\paragraph{Units first.}
Model a donor by one isotropic valley, with envelope Hamiltonian $H=-\hbar^2\nabla^2/2m-Ze^2/(4\pi\varepsilon_0\varepsilon r)$. Its length and energy scales are
\begin{equation}
a=\frac{4\pi\varepsilon_0\varepsilon\hbar^2}{Zme^2},\qquad E_*=\frac{\hbar^2}{ma^2}.
\end{equation}
With $x=r/a$, the 1s state $\psi=e^{-x}/\sqrt{\pi a^3}$ is bound by $E_b=E_*/2$. Define $G'$ by $(H+E_b)G'=\delta(\mathbf r)-\psi(r)\psi(0)$ and orthogonality to $\psi$. Dimensions require
\begin{equation}
G'(r,0)=\frac{e^{-x}f(x)}{\pi a^3E_*},
\end{equation}
whose prefactor scales as $Zm^2/\varepsilon$.

\paragraph{Where the logarithm comes from.}
For $x>0$ the definition reads $\partial_x(x^2e^{-2x}\partial_xf)=2x^2e^{-2x}$. Excluding growth as $e^{2x}$ gives $\partial_xf=-1/(2x^2)-1/x-1$. Orthogonality fixes the remaining constant through the 1s averages $\langle1/x\rangle=1$, $\langle x\rangle=3/2$ and $\langle\ln2x\rangle=3/2-\gamma$, with Euler's constant $\gamma$:
\begin{equation}
f=\frac1{2x}-\ln2x-x+\frac52-\gamma .
\end{equation}

\paragraph{Near and far.}
For $x\ll1$,
\begin{equation}
e^{-x}f=\frac1{2x}-\ln2x+2-\gamma+O(x\ln x).
\end{equation}
The leading term, $G'\simeq m/(2\pi\hbar^2r)$, supplies the delta function and is independent of $Z$. For $x\gg1$, $f=-x-\ln2x+O(1)$. Since $f$ decreases monotonically, one node separates these regimes, at $x_0$ = 1.33.

\paragraph{What the node means.}
Take the contact hyperfine constant as $A\propto|F(0)|^2$, with $F$ the envelope and the Bloch factor fixed; $A_0$ is its unperturbed value. To first order in a spherical perturbation $V$, $\delta F(0)=-\int G'V\psi\,d^3r$, so
\begin{equation}
\left\{\frac{\delta A}{A_0},\frac{\delta E_b}{E_b}\right\}=-8\int_0^\infty\{f,1\}\,\frac{V}{E_*}\,x^2e^{-2x}\,dx .
\end{equation}
Attraction inside $x_0$ raises $A$; attraction outside lowers it. Changing the charge gives $\{3,2\}\,\delta Z/Z$, as $A\propto Z^3$ and $E_b\propto Z^2$ demand.

\paragraph{A central cell has two parameters.}
Let $V=-V_0$ for $r<b$ and zero beyond, with $s=b/a$ and $v=V_0/E_*$. Then $\delta A/A_0=8vJ$ and $\delta E_b/E_b=8vK$, where
\begin{equation}
K=\tfrac14\left[1-(1+2s+2s^2)e^{-2s}\right],
\end{equation}
\begin{equation}
J=\left(\tfrac14-K\right)(\ln2s+\gamma)+\tfrac s2(s^2-s-1)e^{-2s}+\tfrac14\mathrm E_1(2s),
\end{equation}
and $\mathrm E_1$ is the exponential integral.

\paragraph{Narrow and wide.}
For $s\ll1$, expanding the integrands gives $J\simeq s^2/4+(s^3/3)(11/6-\gamma-\ln2s)$ and $K\simeq s^3/3-s^4/2$. Hence
\begin{equation}
\frac JK=\frac3{4s}+\left(\frac{71}{24}-\gamma-\ln2s\right)+O(s).
\end{equation}
For a narrow well treated to first order, $\delta A/\delta E_b$ thus scales as $1/b$: the binding energy does not determine the hyperfine correction. The bracket first equals the leading term at $s$ = 0.241. Further out, $J$ peaks at $s=x_0$. For $s\gg1$, orthogonality turns $J$ into minus the tail integral:
\begin{equation}
J=\tfrac12s^2e^{-2s}\left[s+\ln2s+\gamma-1+O(s^{-1}\ln s)\right].
\end{equation}
It tends to zero because a constant potential leaves the envelope unchanged.

The narrow and wide limits are joined by the full $J$ and $K$, plotted against $s$ with their leading terms $s^2/4$ and $s^3/3$; at fixed $v$ they are proportional to the first-order changes of $A$ and $E_b$. In a narrow well $J$ lies far above $K$, and the gap widens as $s$ shrinks. Once the well reaches past the node at $x_0$ = 1.33, the added attraction lowers $A$ and $J$ falls, while $K$ keeps rising towards $1/4$.

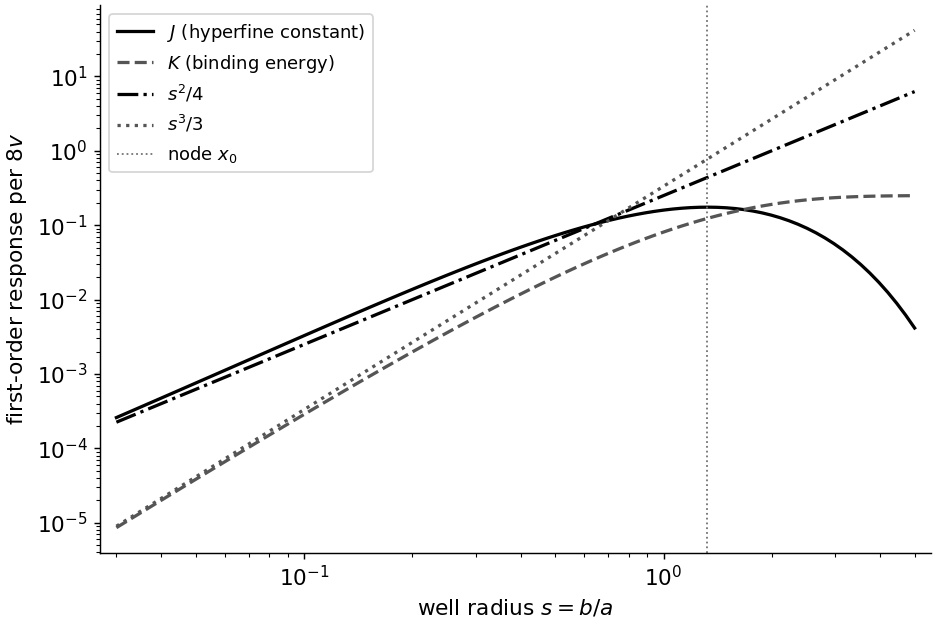

\paragraph{Shallow and deep.}
Let $s\to0$ at fixed $\kappa=s\sqrt{2v}$. The Coulomb term then drops out inside the well. For $\kappa<\pi/2$, the interior solution is $rF=F(0)(b/\kappa)\sin(\kappa r/b)$. Matching its slope to the exterior slope $\psi(0)$ gives
\begin{equation}
A/A_0=\sec^2\kappa=1+\kappa^2+\tfrac23\kappa^4+\dots
\end{equation}
The term $\kappa^2=2vs^2$ reproduces $8vJ$, so first order requires $\kappa^2\ll1$ rather than $v\ll1$. The crossover is $\kappa=\pi/2$, or $V_c=\pi^2\hbar^2/(8mb^2)$, where the well alone starts to bind. For $\kappa\gg1$, matching to the exponential tail gives wave number $k\simeq\pi(1-1/\kappa)/b$ and normalisation length $L\simeq b(1+1/\kappa)$. With $|F(0)|^2=k^2/(2\pi L)$,
\begin{equation}
\frac A{A_0}\simeq\frac{\pi^2}{2s^3}\left(1-\frac3\kappa\right).
\end{equation}

\paragraph{Numbers for a model donor.}
Take $Z=1$, $\varepsilon$ = 11.7 (compiled value for Si, Ioffe Institute), and assume $m/m_e$ = 0.3, $b$ = 0.2 nm and $V_0$ = 0.5 eV. This model has $a$ = 2.06 nm, $E_b$ = 29.8 meV, $s$ = 0.0969 and $\kappa$ = 0.397, below both crossovers; $V_c$ = 7.83 eV. To first order, the binding grows by 0.525 meV (1.76\,\%) and $A$ by 20.6\,\%. The ratio $J/K$ is 11.7, against 11.8 from the narrow-well expansion and $3/2$ for a change of charge. In the narrow-well limit, the second-order term of $A$ is $2\kappa^2/3$ = 0.105 times the first.